# The Rabi spectrum of a trapped Yb⁺ ion: limits and scaling

Dear colleague,

The spectrum of your ion under two sideband drives is fixed by one frequency scale and two pure numbers. I derive it here from a confluent Heun equation, let each number become small and large, locate the crossovers, and translate them into drive settings.

## From two drives to two numbers

I model the ion, of mass $M$, as two levels split by $\hbar\omega_0$ and one harmonic mode of frequency $\nu$ with lowering operator $a$. All frequencies are angular, the Pauli matrices have eigenvalues $\pm1$, and $\sigma_+=|{\uparrow}\rangle\langle{\downarrow}|$. The drives have equal carrier Rabi frequencies $\Omega$ and lie at $\omega_0-\nu-d_r$ and $\omega_0+\nu-d_b$, so a positive detuning puts a drive below its sideband. Each couples through $(\hbar\Omega/2)\,\sigma_+e^{i\eta(a+a^\dagger)}$ times its own phase factor, plus the Hermitian conjugate. Here $\eta=k\sqrt{\hbar/2M\nu}$, and $k$ is the wave number transferred along the mode.

My premises are that there is no damping, that $\Omega,|d_r|,|d_b|\ll\nu$, and that $\eta^2(n+1)\ll1$ for the occupied phonon numbers $n$. The model keeps, for each drive, the term of first order in $\eta$ that belongs to its own sideband. With a suitable choice of drive phases, the interaction picture gives

$$H_I/\hbar=g\left(a\sigma_+e^{id_rt}+a^\dagger\sigma_+e^{id_bt}+\text{h.c.}\right),\qquad g=\eta\Omega/2 .$$

Under $\omega a^\dagger a+\Delta\sigma_z$, the operators $a\sigma_+$ and $a^\dagger\sigma_+$ acquire the phases $e^{i(2\Delta-\omega)t}$ and $e^{i(2\Delta+\omega)t}$. Hence $H_I$ is the interaction-picture form of the Rabi Hamiltonian

$$H/\hbar=\omega a^\dagger a+g\sigma_x(a+a^\dagger)+\Delta\sigma_z,\qquad \omega=\frac{d_b-d_r}{2},\quad \Delta=\frac{d_b+d_r}{4}. \tag{1}$$

All energies $E$ below refer to this rotating frame, and I take $\omega,g,\Delta>0$. Three frequencies leave two ratios, and I use

$$\gamma=\frac g\omega,\qquad \delta=\frac\Delta\omega,\qquad \epsilon=\frac{E}{\hbar\omega},\qquad x=\epsilon+\gamma^2 .$$

If you multiply $\Omega$, $d_r$ and $d_b$ by a common factor, every level is multiplied by that factor. The ion and the trap enter through $g\propto\Omega k(M\nu)^{-1/2}$.

The parity $\sigma_z(-1)^{a^\dagger a}$ commutes with $H$. In the sector with parity $p=\pm1$ (even, odd), the spin at phonon number $n$ is $p(-1)^n$, and $H/\hbar\omega$ becomes the tridiagonal matrix

$$h_p=a^\dagger a+\gamma(a+a^\dagger)+p\,\delta\,(-1)^{a^\dagger a}. \tag{2}$$

At $\delta=0$ this is a displaced oscillator with levels $x=0,1,2,\dots$ The last term has norm $\delta$, so Weyl's inequality bounds the $n$-th level of each sector at any coupling:

$$|x_n^p-n|\le\delta . \tag{3}$$

I write $\Gamma=\epsilon_0^+-\epsilon_0^-$ for the gap between the lowest levels of the two sectors.

## The spectrum at arbitrary coupling

In Bargmann space $a^\dagger=z$ and $a=d/dz$, and states are entire functions that are square integrable with the weight $e^{-|z|^2}$. Let $\psi_1,\psi_2$ be the components along the $\sigma_x$ eigenstates $(|{\uparrow}\rangle\pm|{\downarrow}\rangle)/\sqrt2$, which $\sigma_z$ exchanges. The eigenvalue problem reads

$$(z+\gamma)\psi_1'+(\gamma z-\epsilon)\psi_1+\delta\psi_2=0,$$

$$(z-\gamma)\psi_2'-(\gamma z+\epsilon)\psi_2+\delta\psi_1=0,$$

and parity $p$ means $\psi_2(z)=p\,\psi_1(-z)$. When the system is solved for the derivatives, its coefficients stay bounded at large $|z|$. Solutions therefore grow at most exponentially, and every entire solution is normalisable. Quantisation is the demand that a solution be analytic at both singular points, $z=\pm\gamma$.

Put $y=z+\gamma$ and $\psi_{1,2}=e^{-\gamma z}\phi_{1,2}(y)$. Then

$$y\phi_1'-x\phi_1+\delta\phi_2=0,\qquad (y-2\gamma)\phi_2'+(4\gamma^2-x-2\gamma y)\phi_2+\delta\phi_1=0. \tag{4}$$

Eliminating $\phi_2$ and setting $s=y/2\gamma$ gives

$$\frac{d^2\phi_1}{ds^2}+\left(-4\gamma^2+\frac{1-x}{s}-\frac{x}{s-1}\right)\frac{d\phi_1}{ds}+\frac{4\gamma^2x(s-1)+x^2-\delta^2}{s(s-1)}\,\phi_1=0 .$$

This is the confluent Heun equation. It has regular singular points at $s=0$, with exponents $0$ and $x$, and at $s=1$, with exponents $0$ and $1+x$, and an irregular one at infinity.

Suppose first that $x$ is none of $0,1,2,\dots$, and expand $\phi_2=\sum_nK_ny^n$. The first of equations (4) gives $\phi_1=\sum_nK_n\,\delta\,y^n/(x-n)$, and the second gives

$$(n+1)K_{n+1}=f_nK_n-K_{n-1},\qquad f_n=2\gamma+\frac{1}{2\gamma}\left(n-x+\frac{\delta^2}{x-n}\right), \tag{5}$$

with $K_{-1}=0$ and $K_0=1$. Up to a factor this is the one solution analytic at $z=-\gamma$. Its series converges for $|y|<2\gamma$, a disc that contains $z=0$.

The mirrored pair $\big(p\psi_2(-z),\,p\psi_1(-z)\big)$ solves the same system and is analytic at $z=+\gamma$. Since $z=0$ is an ordinary point, the two solutions coincide if they agree there, which is the single condition $\psi_2(0)=p\psi_1(0)$. The solution is then entire and has parity $p$. Conversely, an eigenstate of parity $p$ meets this condition. The regular levels of parity $\pm$ are thus the zeros of

$$G_\pm(x)=\sum_{n=0}^\infty K_n(x)\left[1\mp\frac{\delta}{x-n}\right]\gamma^n,\qquad E=\hbar\left(\omega x-\frac{g^2}{\omega}\right). \tag{6}$$

Because the analytic solution is unique, these levels are nondegenerate.

## Where levels cross

At $x=n$, the order $y^n$ of the first of equations (4) demands that the coefficient of $y^n$ in $\phi_2$ vanish. If $K_n(n)\ne0$, an analytic solution has to begin at order $y^n$. It is again unique up to a factor, so no degeneracy results.

If $K_n(n)=0$, the coefficient of $y^n$ in $\phi_1$ is free. Choosing it as $2\gamma K_{n-1}/\delta$ makes $K_{n+1}$ vanish, and both series terminate. The state is $e^{-\gamma z}$ times a pair of polynomials, while its mirror image carries $e^{+\gamma z}$ and is independent of it. These are the doubly degenerate Judd levels, with one state of each parity. From (5), the first two conditions are

$$n=1:\quad 4\gamma^2+\delta^2=1,\qquad\text{that is,}\quad 4g^2+\Delta^2=\omega^2, \tag{7}$$

$$n=2:\quad (4\gamma^2-1+\delta^2)\left(4\gamma^2-2+\tfrac12\delta^2\right)=4\gamma^2 .$$

The first crossing requires $\delta<1$. With the red drive on its sideband, $d_r=0$ and $\delta=1/2$, it lies at $\gamma=\sqrt3/4$ and $\epsilon=13/16$.

## Small coupling

At $\gamma=0$ the state $|n,\sigma\rangle$, with $\sigma=\pm1$, has $\epsilon=n+\sigma\delta$. It couples to $|n+1,-\sigma\rangle$ and $|n-1,-\sigma\rangle$ with the elements $\gamma\sqrt{n+1}$ and $\gamma\sqrt n$. For fixed $n$, and with $2\delta$ not an odd integer, perturbation theory gives

$$\epsilon=n+\sigma\delta+\gamma^2\left[\frac{n+1}{2\sigma\delta-1}+\frac{n}{2\sigma\delta+1}\right]+O(\gamma^4). \tag{8}$$

Odd powers are absent because $a\to-a$ reverses the sign of $\gamma$.

The ground state $|0,{\downarrow}\rangle$ has no resonant denominator. Eliminating the higher rows of (2), its shift $\kappa=\epsilon+\delta$ obeys

$$\kappa=-\frac{\gamma^2}{1+2\delta-\kappa-2\gamma^2/(2-\kappa-\cdots)},$$

and one iteration gives

$$\epsilon_0^-=-\delta-\frac{\gamma^2}{1+2\delta}-\frac{2\delta\gamma^4}{(1+2\delta)^3}+O(\gamma^6). \tag{9}$$

Near $\delta=1/2$ the states $|n,{\uparrow}\rangle$ and $|n+1,{\downarrow}\rangle$ have to be diagonalised together, and their splitting is $\sqrt{(2\delta-1)^2+4\gamma^2(n+1)}$ at leading order. The level shifts therefore cross over from quadratic to linear in $g$ at

$$|d_r|=2g\sqrt{n+1}.$$

For the lowest doublet at $\delta=1/2$, put $\kappa=\epsilon-1/2$. The first three rows of $h_+$ give $\kappa^2+2\gamma^2\kappa/(2-\kappa)=\gamma^2$, and the fourth row enters this equation at order $\gamma^5$. Solving order by order,

$$\epsilon=\frac12\pm\gamma-\frac{\gamma^2}{2}\mp\frac{\gamma^3}{8}+O(\gamma^4). \tag{10}$$

The splitting in frequency is $2g(1-\gamma^2/8)$ to this order. Its leading term comes from the red drive and its correction from the blue one.

The blue drive also displaces the resonance. It couples $|1,{\downarrow}\rangle$ to $|2,{\uparrow}\rangle$ and lowers the former by $2\gamma^2/(1+2\delta)$, which is $\gamma^2$ near resonance. If you scan $\Delta$ at fixed $\omega$, the smallest splitting lies at $2\delta=1-\gamma^2$, or $d_r=-g^2/\omega$, to leading order. This is the Bloch–Siegert shift of the doublet.

By (3), the level with $x=1$ at the crossing (7) is the second of each sector, so the even partner is the upper member of this doublet. At $\gamma=\sqrt3/4$ the series (10) gives it $\epsilon$ = 0.829, against $13/16$ = 0.8125. That coupling marks the end of the weak-coupling order of these two levels.

## Small spin splitting, and large coupling

Let $\delta\to0$ at fixed $\gamma$, with $x$ of order $\delta$. Then $f_n\to2\gamma+n/2\gamma$, and (5) is solved by $K_n=(2\gamma)^n/n!$. Equation (6) reduces to $G_\pm=e^{2\gamma^2}\mp\delta/x$, with zeros at $x=\pm\delta e^{-2\gamma^2}$.

The other levels and the next order follow from (2). With $D(\beta)=e^{\beta(a^\dagger-a)}$, the unperturbed states are $D(-\gamma)|n\rangle$. Between them, $(-1)^{a^\dagger a}$ has the elements $(-1)^n\langle m|D(2\gamma)|n\rangle$. The diagonal ones contain the Laguerre polynomials $L_n$:

$$x_n^p=n+p\,(-1)^n\,\delta\,e^{-2\gamma^2}L_n(4\gamma^2)+O(\delta^2). \tag{11}$$

The $n$-th pair crosses at the $n$ zeros of $L_n$ in this limit. With $u=4\gamma^2$, the two Judd conditions above reduce at $\delta=0$ to $1-u=0$ and $u^2-4u+2=0$, which are $L_1(u)=0$ and $L_2(u)=0$.

For the lowest pair, $|\langle m|D(2\gamma)|0\rangle|^2=e^{-u}u^m/m!$ and the energy denominators are $m$. Hence

$$x_0^p=p\,\delta e^{-u/2}-\delta^2S(u)+O(\delta^3),\qquad S(u)=e^{-u}\sum_{m=1}^\infty\frac{u^m}{m\,m!}=e^{-u}\int_0^u\frac{e^t-1}{t}\,dt. \tag{12}$$

Parity enters (2) through the product $p\delta$, so even orders in $\delta$ cancel from the gap:

$$\Gamma=2\delta\,e^{-2\gamma^2}+O(\delta^3). \tag{13}$$

The exponential is the overlap of the two oppositely displaced oscillator ground states. It has fallen to $1/e$ at $2\gamma^2=1$, which I take as the crossover to large coupling when $\delta\ll1$.

The common shift changes character in the same region. For small $u$, $S\simeq u$, in agreement with the term $-4\delta^2\gamma^2$ in the expansion of (9). The function peaks at $\gamma$ = 0.613, where $S$ = 0.517. For large $u$ the integral is dominated by its upper end, and integration by parts gives $S=1/u+1/u^2+O(u^{-3})$. At order $\delta^2$, the centre of the pair therefore approaches

$$\epsilon=-\gamma^2-\frac{\delta^2}{4\gamma^2}-\frac{\delta^2}{16\gamma^4}-\cdots \tag{14}$$

The gap closes exponentially in $\gamma^2$, whereas the shift decays as a power. The second-order term of (12) consequently overtakes the first at $\delta S(u)=e^{-u/2}$, which for $\delta$ = 0.1 is at $\gamma$ = 1.47.

The magnitudes of the two terms of (12), the half gap $\delta e^{-2\gamma^2}$ and the common downward shift $\delta^2S$, are plotted against $\gamma$ on a logarithmic scale for $\delta$ = 0.1. The half gap falls below the shift at the vertical line, while the shift passes through its maximum and then approaches the power law of (14). The two points are the same quantities from a diagonalisation of (2) at $\gamma$ = 1.2.

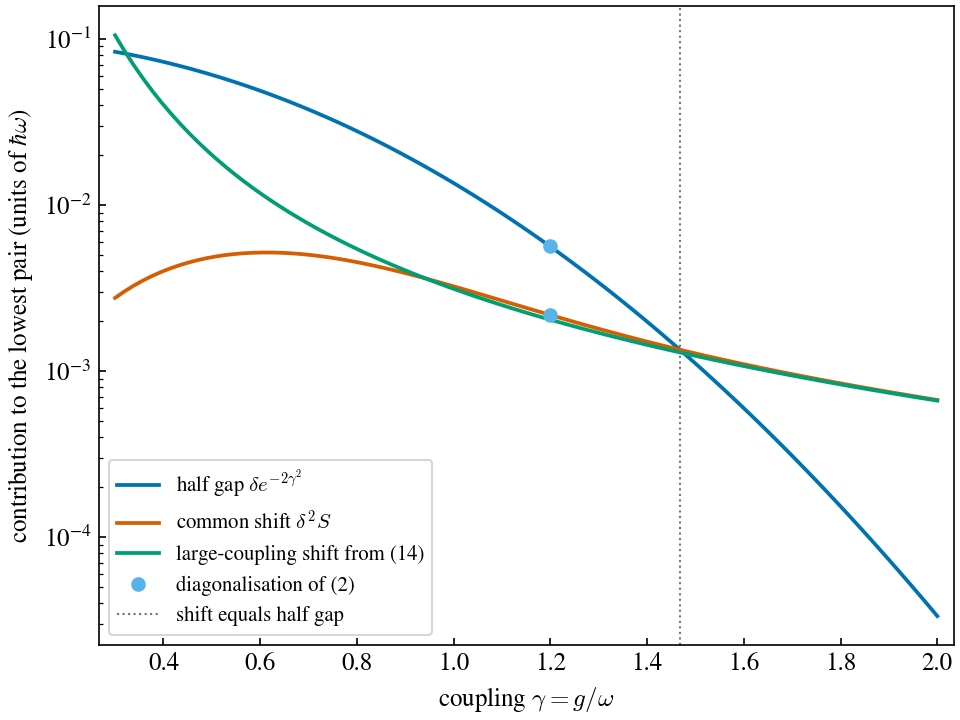

## Large spin splitting

For $\delta\gg1$, write $a+a^\dagger=\sqrt2\,q$ and hold fixed the combination

$$\lambda^2=\frac{2\gamma^2}{\delta}=\frac{2g^2}{\omega\Delta}.$$

Then $H/\hbar\omega=\tfrac12(-\partial_q^2+q^2-1)+\lambda\sqrt\delta\,q\,\sigma_x+\delta\sigma_z$. A spin rotation through the angle $\theta(q)$, with $\tan\theta=\lambda q/\sqrt\delta$, diagonalises the last two terms. The lower branch has the potential

$$V=\frac{q^2-1}{2}-\sqrt{\delta^2+\lambda^2\delta q^2}=-\delta-\frac12+\frac{1-\lambda^2}{2}q^2+\frac{\lambda^4q^4}{8\delta}-\frac{\lambda^6q^6}{16\delta^2}+\cdots \tag{15}$$

The rotation adds two terms to the kinetic energy, both controlled by $\theta'\le\lambda/\sqrt\delta$. The diagonal one is $\theta'^2/8$, which near $q=0$ is the constant $\lambda^2/8\delta$ up to $O(q^2/\delta^2)$. The other is linear in $\theta'$ and connects branches at least $2\delta$ apart, so it shifts low levels at order $\delta^{-2}$. For states centred at $q=0$, neither changes the gap at order $1/\delta$.

**Below threshold, $\lambda<1$.** The well is harmonic with frequency $\sqrt{1-\lambda^2}$, and its $n$-th state has $\langle q^4\rangle=3(2n^2+2n+1)/[4(1-\lambda^2)]$. First-order treatment of the quartic term gives

$$\Gamma=\sqrt{1-\lambda^2}+\frac{3\lambda^4}{8\delta(1-\lambda^2)}+O(\delta^{-2}). \tag{16}$$

The ground level is $-\delta+\tfrac12(\sqrt{1-\lambda^2}-1)$ up to $O(1/\delta)$. Its expansion, $-\delta-\lambda^2/4-\lambda^4/16$, is the large-$\delta$ limit of (9).

**Above threshold, $\lambda>1$.** The potential has two minima, at $q^2=\delta(\lambda^2-\lambda^{-2})$, each with curvature $1-\lambda^{-4}$. The lowest pair consists of the even and odd combinations of the two well states and lies at

$$\epsilon=-\gamma^2-\frac{\delta^2}{4\gamma^2}+\frac12\left(\sqrt{1-\lambda^{-4}}-1\right)+O(1/\delta). \tag{17}$$

Since $\lambda^{-4}=\delta^2/4\gamma^4$, expanding the root reproduces all three terms of (14). The mean phonon number is, to leading order, $q^2/2=\gamma^2-\delta^2/4\gamma^2$.

**At threshold.** The two terms of (16) become comparable when $1-\lambda^2$ is of order $\delta^{-2/3}$. In that window I rescale $q=(4\delta)^{1/6}\xi$. Apart from a constant, the Hamiltonian becomes

$$\frac{1}{2(4\delta)^{1/3}}\left[-\partial_\xi^2+(1-\lambda^2)(4\delta)^{2/3}\xi^2+\xi^4\right]$$

at leading order. The crossover is thus centred on $\lambda=1$ and has the width $|1-\lambda^2|\sim(4\delta)^{-2/3}$. At $\lambda=1$ the sextic term of (15) adds $-\xi^6/4\delta$, so that

$$\Gamma=\frac{c_1}{(4\delta)^{1/3}}-\frac{c_2}{4\delta}+O(\delta^{-5/3}). \tag{18}$$

Here $c_1$ is half the spacing of the two lowest levels of $-\partial_\xi^2+\xi^4$, and $c_2=\langle\xi^6\rangle_1-\langle\xi^6\rangle_0$ is taken in the same two states. Numerical diagonalisation gives $c_1$ = 1.370 and $c_2$ = 1.825.

The ground state therefore leaves the weak-coupling regime at $g=\omega/\sqrt2$ when $\Delta\ll\omega$, and at $g=\sqrt{\omega\Delta/2}$ when $\Delta\gg\omega$. Extended towards each other, these two lines meet at $\Delta=\omega$.

## Numbers for your ion

I take a Yb⁺ ion of mass 171 amu. I assume a mode frequency $\nu/2\pi$ of 2 MHz and a carrier Rabi frequency $\Omega/2\pi$ of 100 kHz. Each drive is a pair of beams of assumed wavelength 350 nm, crossing at right angles with their wave-vector difference along the mode, so $k$ is $\sqrt2$ times the wave number of one beam. The numbers that follow belong to this model.

These parameters give $\eta$ = 0.0976 and $g/2\pi$ = 4.88 kHz. At fixed $g$ you reach a chosen point $(\gamma,\delta)$ by setting $\omega=g/\gamma$, $d_r=(2\delta-1)\omega$ and $d_b=(2\delta+1)\omega$. Five settings cover the regimes above.

| Setting | $\gamma$ | $\delta$ | $\omega/2\pi$ (kHz) | $d_r/2\pi$ (kHz) | $d_b/2\pi$ (kHz) |
|---|---|---|---|---|---|
| I, weak and resonant | 0.1 | 1/2 | 48.8 | 0 | 97.6 |
| II, first Judd crossing | $\sqrt3/4$ | 1/2 | 11.3 | 0 | 22.5 |
| III, intermediate | 0.7 | 0.4 | 6.97 | −1.39 | 12.5 |
| IV, large coupling | 1.2 | 0.1 | 4.07 | −3.25 | 4.88 |
| V, threshold $\lambda=1$ | 3.54 | 25 | 1.38 | 67.6 | 70.4 |

The next table compares the formulas with a diagonalisation of (2) in 60 phonon states. Energies are divided by $2\pi\hbar$.

| Setting | Quantity | Formula | From the formula (Hz) | From (2) (Hz) |
|---|---|---|---|---|
| I | doublet splitting | (10) | 9747.2 | 9746.9 |
| II | energy of the crossing | (7) | 9156.2 | 9156.2 |
| III | lowest gap | (6) | 1957.2 | 1957.2 |
| IV | lowest gap | (13) | 45.7 | 45.8 |
| V | lowest gap | (18) | 382.1 | 383.8 |

At setting I the blue drive reduces the splitting by 12.2 Hz and moves the resonance to $d_r/2\pi$ = −488 Hz. The displacement is larger than the reduction because it is of lower order in $\gamma$.

At setting III, the series (6) summed through $n=10$ has its lowest zeros at $x$ = −0.2178 for $G_-$ and $x$ = 0.06296 for $G_+$. Their difference is $\Gamma$ = 0.281, where the first-order formula (13) gives 0.300.

A superposition of the two lowest states beats with the period $2\pi/\omega\Gamma$. This is 21.8 ms at setting IV, and by (13) it grows as $\gamma e^{2\gamma^2}$ at fixed $g$ and small $\delta$. At setting V it is 2.61 ms. Along the threshold line $\omega=g\sqrt{2/\delta}$, so by (18) the period grows as $\delta^{5/6}$. The crossover window at setting V has the width $(4\delta)^{-2/3}$ = 0.046 in $\lambda^2$.

## How far the premises let you go

The small frequency ratios of the model are $\Omega/\nu$ = 0.050 and, for the largest detuning in the table, $d_b/\nu$ = 0.049. Along the threshold line both detunings approach $2\Delta=g\sqrt{8\delta}$. The premise that they stay well below $\nu$ therefore requires $\delta\ll\nu^2/8g^2$, a bound of 2.1 × 10⁴.

The expansion in $\eta$ limits the phonon number. Since $\langle n+1|(a+a^\dagger)^3|n\rangle=3(n+1)^{3/2}$, the cubic term of $e^{i\eta(a+a^\dagger)}$ multiplies a sideband matrix element by $1-\eta^2(n+1)/2$. The ground state of (2) has a mean phonon number of 1.40 at setting IV and 0.468 at setting V. At these occupations the element is reduced by 1.1 % and 0.70 %. 

Far into the large-coupling regime the mean phonon number approaches $\gamma^2$, and the reduction at that occupation is $\eta^2(\gamma^2+1)/2$. For the ground state at small $\delta$, this reduction reaches 5 % at $\gamma$ = 3.1, which at this coupling means $\omega/2\pi$ = 1.6 kHz.